# D-PCM on a molecular cavity, and the Kirkwood series on a sphere

A dielectric around a solute can be replaced by a charge layer on the cavity wall. This page derives the equation for that layer, solves it on a sphere, and obtains the electrostatic solvation free energy as a sum over multipoles.

## 1. Premises and conventions

- The solute is a rigid charge density $\rho$ that lies strictly inside a cavity bounded by a closed $C^2$ surface $S$. The relative permittivity is 1 inside and $\varepsilon>1$ outside. The outer medium is linear, homogeneous and isotropic, fills all space beyond $S$ and carries no free charge.
- The unit normal $\mathbf n$ points out of the cavity.
- Formulas are in Gaussian form: a charge $q$ has the potential $q/r$. Energies in SI units follow on multiplication by $1/(4\pi\varepsilon_0)$; surface charge densities keep their form.

The vacuum potential of the solute and the potential of a layer $\sigma$ are

$$V(\mathbf r)=\int\frac{\rho(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r',\qquad
\phi_\sigma(\mathbf r)=\int_S\frac{\sigma(\mathbf s')}{|\mathbf r-\mathbf s'|}\,dS'.$$

## 2. The D-PCM equation

Write the total potential as $\phi=V+\phi_\sigma$. Then $\nabla^2\phi=-4\pi\rho$ inside, $\nabla^2\phi=0$ outside, $\phi$ is continuous across $S$, and $\phi\to0$ at infinity. One condition remains, the continuity of the normal displacement:

$$\left.\frac{\partial\phi}{\partial n}\right|_{\rm in}=\varepsilon\left.\frac{\partial\phi}{\partial n}\right|_{\rm out}.\tag{1}$$

Define the operator

$$(D^*\sigma)(\mathbf s)=\int_S\frac{\partial}{\partial n_{\mathbf s}}\frac{1}{|\mathbf s-\mathbf s'|}\,\sigma(\mathbf s')\,dS'.$$

For a $C^2$ surface and continuous $\sigma$, the jump theorem for single-layer potentials gives

$$\left.\frac{\partial\phi_\sigma}{\partial n}\right|_{\rm in}=D^*\sigma+2\pi\sigma,\qquad
\left.\frac{\partial\phi_\sigma}{\partial n}\right|_{\rm out}=D^*\sigma-2\pi\sigma.\tag{2}$$

Since $\rho$ stays away from $S$, $\partial V/\partial n$ has no jump. Inserting (2) into (1) gives

$$\frac{\partial V}{\partial n}+D^*\sigma+2\pi\sigma=\varepsilon\left(\frac{\partial V}{\partial n}+D^*\sigma-2\pi\sigma\right).$$

Collecting terms,

$$2\pi(\varepsilon+1)\sigma-(\varepsilon-1)D^*\sigma=(\varepsilon-1)\frac{\partial V}{\partial n}.$$

Division by $\varepsilon-1$ yields the **D-PCM equation**

$$\boxed{(2\pi f_\varepsilon-D^*)\,\sigma=\frac{\partial V}{\partial n},\qquad f_\varepsilon=\frac{\varepsilon+1}{\varepsilon-1}.}\tag{3}$$

In terms of the solute's normal field $E_n=-\partial V/\partial n$, the right-hand side is $-E_n$.

**The solution exists and is unique.** Let $\tau$ be the difference of two solutions, and let $w=\phi_\tau$. Then $w$ is harmonic off $S$, continuous, obeys (1), and decays at least as $1/r$. Green's identity in both regions gives $\int\epsilon(\mathbf r)|\nabla w|^2d^3r=0$, where $\epsilon(\mathbf r)$ is the local permittivity: the terms on $S$ cancel by (1), and the term at infinity vanishes. So $w=0$, and subtracting the two relations (2) gives $4\pi\tau=0$. On a $C^2$ surface $D^*$ is compact on the continuous functions, so the Fredholm alternative turns uniqueness into existence. It follows that $\sigma$ depends linearly on $\rho$.

## 3. The free energy

Let $G$ be the reversible work of charging the solute in the dielectric, minus the same work in vacuum, at fixed cavity and temperature. Scale the charge as $\lambda\rho$ with $\lambda$ from 0 to 1. By linearity the layer potential is $\lambda\phi_\sigma$, and therefore

$$G=\int_0^1\lambda\,d\lambda\int\rho\,\phi_\sigma\,d^3r=\frac12\int\rho\,\phi_\sigma\,d^3r.$$

Inserting $\phi_\sigma$ and exchanging the order of integration gives

$$G=\frac12\int_S\sigma V\,dS.\tag{4}$$

## 4. The operator $D^*$ on a sphere

Now let $S$ be a sphere of radius $R$ centred at the origin, with $\rho$ inside a concentric ball of radius $b<R$. Use Racah-normalised harmonics $C_{lm}=\sqrt{4\pi/(2l+1)}\,Y_{lm}$, for which

$$\int C_{lm}^*C_{l'm'}\,d\Omega=\frac{4\pi}{2l+1}\,\delta_{ll'}\delta_{mm'},\qquad
\frac1{|\mathbf r-\mathbf r'|}=\sum_{lm}\frac{r_<^l}{r_>^{l+1}}C_{lm}(\hat r')\,C_{lm}^*(\hat r).\tag{5}$$

Here $r_<$ and $r_>$ are the smaller and larger of $r$ and $r'$. For a layer $\sigma=Y_l$, where $Y_l$ is any combination of harmonics of degree $l$, (5) gives

$$\phi_\sigma=\frac{4\pi R}{2l+1}\,Y_l\times
\begin{cases}(r/R)^l,& r<R\\ (R/r)^{l+1},& r>R.\end{cases}$$

The radial derivatives at $r=R$ are $4\pi l\,Y_l/(2l+1)$ inside and $-4\pi(l+1)Y_l/(2l+1)$ outside. By (2), $D^*\sigma$ is their mean:

$$D^*Y_l=-\frac{2\pi}{2l+1}\,Y_l.\tag{6}$$

The kernel gives the same result directly. On the sphere, $\partial_{n_{\mathbf s}}|\mathbf s-\mathbf s'|^{-1}=-1/(2R|\mathbf s-\mathbf s'|)$. Place $\mathbf s$ at the pole, let $\theta'$ be the polar angle of $\mathbf s'$, and substitute $\cos\theta'=1-2u^2$. For an axially symmetric layer $\sigma(\cos\theta)$,

$$(D^*\sigma)_{\rm pole}=-2\pi\int_0^1\sigma(1-2u^2)\,du.\tag{7}$$

For $\sigma=P_2$ the integral is $\int_0^1(1-6u^2+6u^4)\,du=1/5$, in agreement with (6).

## 5. The surface charge

Define the moments $Q_{lm}=\int\rho\,r^lC_{lm}\,d^3r$. For $r>b$, (5) gives

$$V=\sum_lV_l,\qquad V_l=\frac{1}{r^{l+1}}\sum_mQ_{lm}C_{lm}^*(\hat r).$$

At $r=R$ this implies $\partial V_l/\partial n=-(l+1)V_l/R$. Because $b<R$, the series and its radial derivative converge uniformly on $S$, and (3) can be solved degree by degree. With (6),

$$2\pi\left(f_\varepsilon+\frac1{2l+1}\right)\sigma_l=-\frac{l+1}{R}V_l.$$

The bracket is

$$\frac{(\varepsilon+1)(2l+1)+\varepsilon-1}{(\varepsilon-1)(2l+1)}=\frac{2[(l+1)\varepsilon+l]}{(\varepsilon-1)(2l+1)},$$

and so

$$\sigma_l=-\frac{(2l+1)(l+1)(\varepsilon-1)}{4\pi R\,[(l+1)\varepsilon+l]}\,V_l.\tag{8}$$

For $l=0$ the integrated layer charge is $-(1-1/\varepsilon)$ times the solute charge.

## 6. The Kirkwood series

Let $Q_l^2=\sum_m|Q_{lm}|^2$. The orthogonality relation in (5) removes all products of different $l$ from (4) and gives

$$\int_SV_l^2\,dS=R^2\,\frac{1}{R^{2l+2}}\,\frac{4\pi}{2l+1}\,Q_l^2=\frac{4\pi}{2l+1}\frac{Q_l^2}{R^{2l}}.$$

Multiplying by half the factor in (8) and summing,

$$\boxed{G=-\frac12\sum_{l=0}^{\infty}\frac{(l+1)(\varepsilon-1)}{(l+1)\varepsilon+l}\,\frac{Q_l^2}{R^{2l+1}}.}\tag{9}$$

**Check without a surface charge.** For one component, take the radial factor $Q/r^{l+1}+Ar^l$ inside and $B/r^{l+1}$ outside. Continuity of $\phi$ gives $B=Q+AR^{2l+1}$. Condition (1) gives $lAR^{2l+1}-(l+1)Q=-\varepsilon(l+1)B$. Eliminating $B$,

$$A=-\frac{(l+1)(\varepsilon-1)}{(l+1)\varepsilon+l}\,\frac{Q}{R^{2l+1}}.$$

The energy of the moment in its own reaction potential, $\tfrac12QA$ for real $Q$, is the corresponding term of (9).

## 7. Illustration: a model of the CO₂ quadrupole in cyclohexane

The model solute has charges $-q,\,+2q,\,-q$ at $z=-d,\,0,\,d$, standing for O, C and O. The solvent is a uniform dielectric. All parameters are assumed:

- charge $q$: 0.35 elementary charges
- distance $d$: 1.2 Å
- cavity radius $R$: 2.5 Å, centred on the middle charge
- relative permittivity $\varepsilon$: 2.0

The results below therefore belong to this model.

On the axis $C_{l0}=(\pm1)^l$, so $Q_{l0}=\sum_iq_iz_i^l$, and moments with $m\neq0$ vanish. The total charge and all odd moments are zero; for even $l\ge2$, $Q_{l0}=-2qd^l$. The quadrupole moment is $Q_{20}=$ −1.01 e Å². Its term in (9), in SI form, is

$$G_2=-\frac{1}{4\pi\varepsilon_0}\,\frac{3(\varepsilon-1)}{2(3\varepsilon+2)}\,\frac{Q_{20}^2}{R^5}.$$

The higher terms follow from (9) in the same way:

| Contribution | Free energy per molecule (meV) |
|---|---|
| $l=2$ | −28.1 |
| $l=4$ | −1.42 |
| $l=6$ to $28$ | −0.0780 |
| Sum | −29.6 |

The factor $(l+1)(\varepsilon-1)/[(l+1)\varepsilon+l]$ is below 1 for the assumed $\varepsilon$. A geometric series thus bounds the magnitude of the omitted terms by 1.1 × 10⁻¹⁶ meV. The $l=4$ term is 5.06 % of the quadrupole term.

Equation (8), summed over the same $l$, gives a layer density of 0.607 e/nm² at the poles, next to the negative charges, and −0.148 e/nm² on the equator. The layer carries no net charge, because the $l=0$ term vanishes. The quadrupole contribution to the solvation free energy of the model is −28.1 meV, and the sum over multipoles is −29.6 meV.

At the poles the summed layer density rises well above its quadrupole part, which reaches only 0.385 e/nm² there, while on the equator the sum is the less negative of the two. The curves give $\sigma$ from (8) against the polar angle $\theta$, summed over $l=2$ to $28$ and for $l=2$ alone, with $q=$ 0.35 e, $d=$ 1.2 Å, $R=$ 2.5 Å and $\varepsilon=$ 2.0 held fixed.

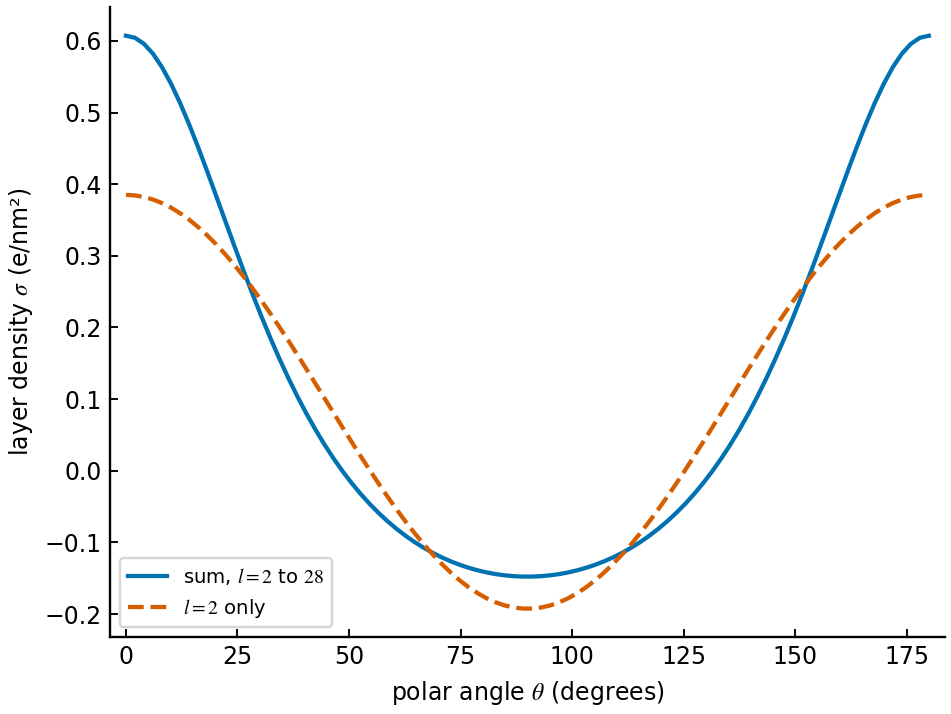

